# Best focus versus pitch under primary spherical aberration

## Problem

An i-line projection lens with vacuum wavelength $\lambda$ = 365 nm and numerical aperture NA = 0.4 forms an image in air, of refractive index $n$ = 1. The mask is a binary grating of equal lines and spaces, lit by one coherent plane wave along the optical axis. Its pitch at wafer scale is $p_A$ = 1100 nm. The lens has a single aberration, primary spherical aberration, with wavefront

$$W(\rho)=c_9\,(6\rho^4-6\rho^2+1).$$

Here $\rho$ is the pupil radius, normalised to 1 at the pupil edge. The coefficient $c_9$ = +5 nm is an optical path length that multiplies the polynomial as written, without rms normalisation.

1. Show that three diffraction orders form the image.
2. Derive the best focus as a function of pitch and evaluate it for $p_A$.
3. A second grating of the same kind, with pitch $p_B$ = 1600 nm, is exposed together with the first. Find the separation of the two best-focus planes.
4. Each grating must keep at least the fraction $q_0$ = 0.9 of its peak image modulation. Find the common focus window and the largest $|c_9|$ that leaves its width unchanged.
5. Find how much the paraxial approximation of the propagation phase changes the answer to part 2.

## Model and conventions

- The field is scalar and the mask is thin, with amplitude transmission 1 in the spaces and 0 in the lines. The point $x=0$ is the centre of a space.
- Plane waves vary as $\exp(i\mathbf{k}\cdot\mathbf{r}-i\omega t)$, and $z$ increases away from the lens.
- The pupil blocks waves with $\rho>1$ and multiplies the others by $\exp(2\pi iW/\lambda)$. Positive $W$ is therefore added optical path.
- The plane $z=0$ is the nominal image plane, in which the lens would be in focus for $W=0$.
- The **modulation** $M$ is the coefficient of $\cos(2\pi x/p)$ in the image intensity of a grating of pitch $p$. **Best focus** $z_b$ is the maximum of $M(z)$ nearest to $z=0$.

## Solution

### 1. Orders that pass the pupil

The Fourier amplitudes of the mask are

$$a_m=\frac1p\int_{-p/4}^{p/4}e^{-2\pi imx/p}\,dx,\qquad a_0=\frac12,\qquad a_{\pm1}=\frac1\pi .$$

Order $m$ has transverse wavenumber $k_x=2\pi m/p$, and the pupil edge corresponds to $|k_x|=2\pi\,\mathrm{NA}/\lambda$. The order therefore crosses the pupil at radius $|m|\rho_1$, where

$$\rho_1=\frac{\lambda}{p\,\mathrm{NA}} .$$

The first orders pass and all higher orders are blocked when $1/2<\rho_1\le1$. This is the pitch range $\lambda/\mathrm{NA}\le p<2\lambda/\mathrm{NA}$, here from 912.5 nm to 1825.0 nm. For grating A,

$$\rho_A=\frac{365\ \text{nm}}{1100\ \text{nm}\times 0.4}=0.8295,$$

so the orders $0$ and $\pm1$ form the image.

### 2. Best focus

A wave at pupil radius $\rho$ has the axial wavenumber

$$k_z=\frac{2\pi}{\lambda}\sqrt{n^2-\mathrm{NA}^2\rho^2}\approx\frac{2\pi}{\lambda}\left(n-\frac{\mathrm{NA}^2\rho^2}{2n}\right).$$

The second form is the paraxial approximation, which keeps terms up to $\rho^2$. In the plane $z$ the wave has gained the phase $k_zz+2\pi W(\rho)/\lambda$. Both first orders lie at the same radius, so they have the same phase relative to the zero order:

$$\varphi(z)=\frac{2\pi}{\lambda}\left[\Delta W-\frac{\mathrm{NA}^2\rho_1^2}{2n}\,z\right],\tag{1}$$

$$\Delta W=W(\rho_1)-W(0)=-6c_9\,\rho_1^2\,(1-\rho_1^2).\tag{2}$$

Apart from a common phase factor, the sum of the three waves is

$$E=a_0+2a_1e^{i\varphi}\cos\frac{2\pi x}{p},$$

and the intensity, in units of the intensity behind a clear mask, is

$$|E|^2=a_0^2+2a_1^2+4a_0a_1\cos\varphi\,\cos\frac{2\pi x}{p}+2a_1^2\cos\frac{4\pi x}{p}.\tag{3}$$

The modulation is thus $M=4a_0a_1\cos\varphi$. Since $a_0a_1>0$, it is largest where $\varphi$ is a multiple of $2\pi$. By Eq. (1), these maxima repeat along $z$ with the period

$$z_T=\frac{2n\lambda}{\mathrm{NA}^2\rho_1^2}=\frac{2np^2}{\lambda}.$$

The maximum with $\varphi=0$ is the one nearest to $z=0$ if $|\Delta W|<\lambda/2$. The product $\rho_1^2(1-\rho_1^2)$ does not exceed $1/4$, so $|\Delta W|\le 3|c_9|/2$. The condition $|c_9|<\lambda/3$ is therefore sufficient, and our lens meets it.

Setting $\varphi=0$ gives $z_b=2n\,\Delta W/(\mathrm{NA}^2\rho_1^2)$. With Eq. (2),

$$\boxed{z_b=-\frac{12\,n\,c_9}{\mathrm{NA}^2}\,(1-\rho_1^2),\qquad \rho_1=\frac{\lambda}{p\,\mathrm{NA}}}\tag{4}$$

This holds for scalar, paraxial, three-beam imaging under coherent on-axis illumination, with $1/2<\rho_1\le1$ and $|c_9|<\lambda/3$.

The shift has magnitude $12n|c_9|(1-\rho_1^2)/\mathrm{NA}^2$, which grows with pitch across this range. It vanishes when the first orders reach the pupil edge: there $W(1)=W(0)=c_9$, so the three waves are already in phase at $z=0$.

For grating A, $\rho_A^2$ = 0.6881 and $\Delta W$ = −6.44 nm. Equation (4) gives

$$z_{b,A}=-\frac{12\times 1\times 5\ \text{nm}}{0.4^2}\times 0.3119=-117\ \text{nm}.$$

**Best focus lies 117 nm from the nominal image plane, toward the lens.** Reversing the sign of $c_9$ reverses the direction.

Equation (1) can now be written as

$$\varphi=-2\pi\,\frac{z-z_b}{z_T}.\tag{5}$$

The intensity (3) depends on $z$ through $\cos\varphi$, so it is even in $z-z_b$. A linewidth read at a fixed intensity threshold is then also even in $z-z_b$. The aberration translates the linewidth-versus-focus curves of one grating along $z$ and leaves their shape unchanged.

### 3. Separation between the two pitches

Grating B has $\rho_B$ = 0.5703, which is also in the three-beam range. Equation (4) gives $z_{b,B}$ = -253 nm. The separation is

$$\Delta z=z_{b,A}-z_{b,B}=\frac{12\,n\,c_9\,\lambda^2}{\mathrm{NA}^4}\left(\frac1{p_A^2}-\frac1{p_B^2}\right)=136\ \text{nm}.\tag{6}$$

Refocusing cannot remove it. A defocus term $b\rho^2$ added to $W$ adds $b\rho_1^2$ to $\Delta W$. This moves $z_b$ by $2nb/\mathrm{NA}^2$, the same distance for both pitches. The separation comes from the $\rho^4$ term of the wavefront.

### 4. Common focus window

The requirement on the modulation is $\cos\varphi\ge q_0$. By Eq. (5), the window around best focus is $|z-z_b|\le D$, with half-width

$$D=\frac{z_T}{2\pi}\arccos q_0=\frac{np^2}{\pi\lambda}\arccos q_0 .\tag{7}$$

The half-width does not contain $c_9$. With $\arccos q_0$ = 0.451 rad, the two windows are:

| Grating | $p$ (nm) | $z_b$ (nm) | $D$ (nm) | $z_b-D$ (nm) | $z_b+D$ (nm) |
|---|---|---|---|---|---|
| A | 1100 | -117 | 476 | -593 | 359 |
| B | 1600 | -253 | 1007 | -1260 | 754 |

Window A lies inside window B. **The common window is therefore window A, 952 nm wide and centred at -117 nm.**

Window A stays inside window B as long as $|\Delta z|\le D_B-D_A$. When Eqs. (6) and (7) are inserted, the factor $n(p_B^2-p_A^2)$ cancels and leaves

$$|c_9|\le\frac{\mathrm{NA}^4\,p_A^2\,p_B^2}{12\pi\lambda^3}\arccos q_0=19.5\ \text{nm}.$$

This limit is below $\lambda/3$, so Eq. (4) applies up to it. Below the limit the aberration moves the common window without narrowing it. Above it, one edge of window B cuts into window A.

### 5. Size of the paraxial approximation

Keep the same three scalar waves, but use the full square root in $k_z$. With $s=\mathrm{NA}\,\rho_1=\lambda/p$, the condition $\varphi=0$ becomes

$$\Delta W-z_b'\left(n-\sqrt{n^2-s^2}\right)=0,$$

where $z_b'$ is the best focus without the paraxial expansion. The paraxial value is $z_b=2n\,\Delta W/s^2$, so

$$\frac{z_b'}{z_b}=\frac{s^2}{2n\left(n-\sqrt{n^2-s^2}\right)}=\frac{n+\sqrt{n^2-s^2}}{2n}.$$

For grating A, $s$ = 0.3318 and the ratio is 0.9717. Best focus moves from -116.9 nm to $z_b'$ = -113.6 nm, a reduction in magnitude of 2.8 %. Because $z_b'$ is also proportional to $\Delta W$, it too vanishes when the first orders reach the pupil edge.

How does the paraxial error compare with the shift of best focus across the three-beam range? The plot shows $z_b$ and $z_b'$ against pitch for $c_9$ = +5 nm, $\lambda$ = 365 nm, NA = 0.4 and $n$ = 1, with the pitches of gratings A and B marked. Both curves fall from zero at $p=\lambda/\mathrm{NA}$ = 912.5 nm and stay within a few nanometres of each other, far less than the 136 nm that separates the best-focus planes of the two gratings.

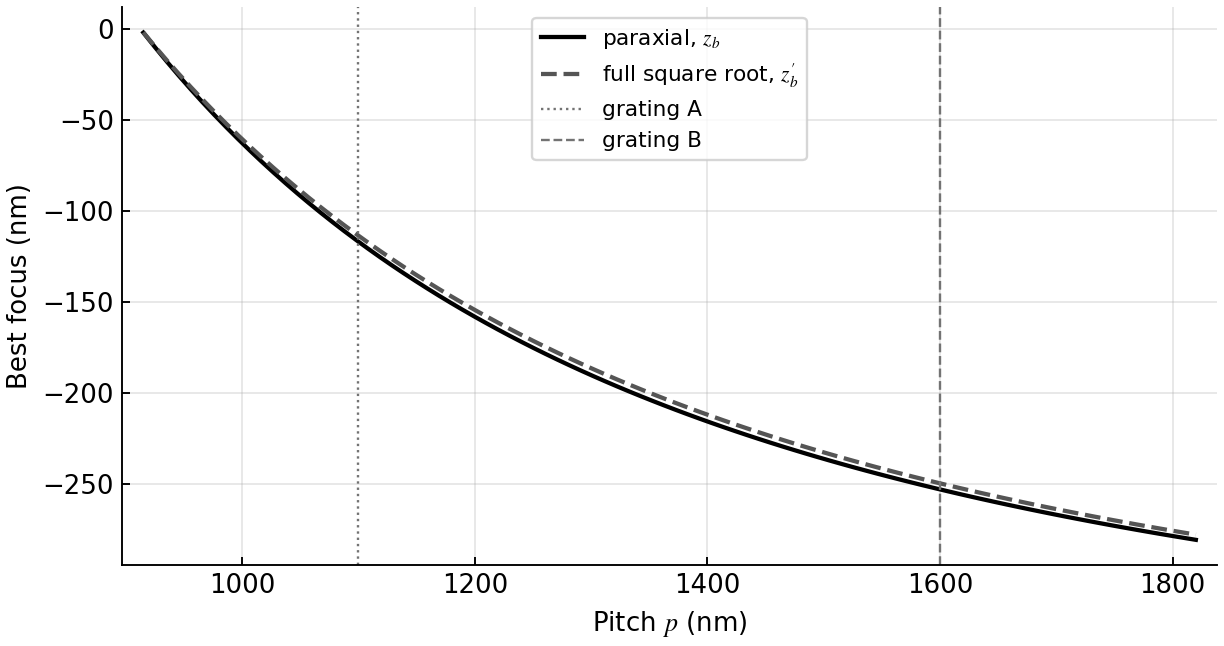

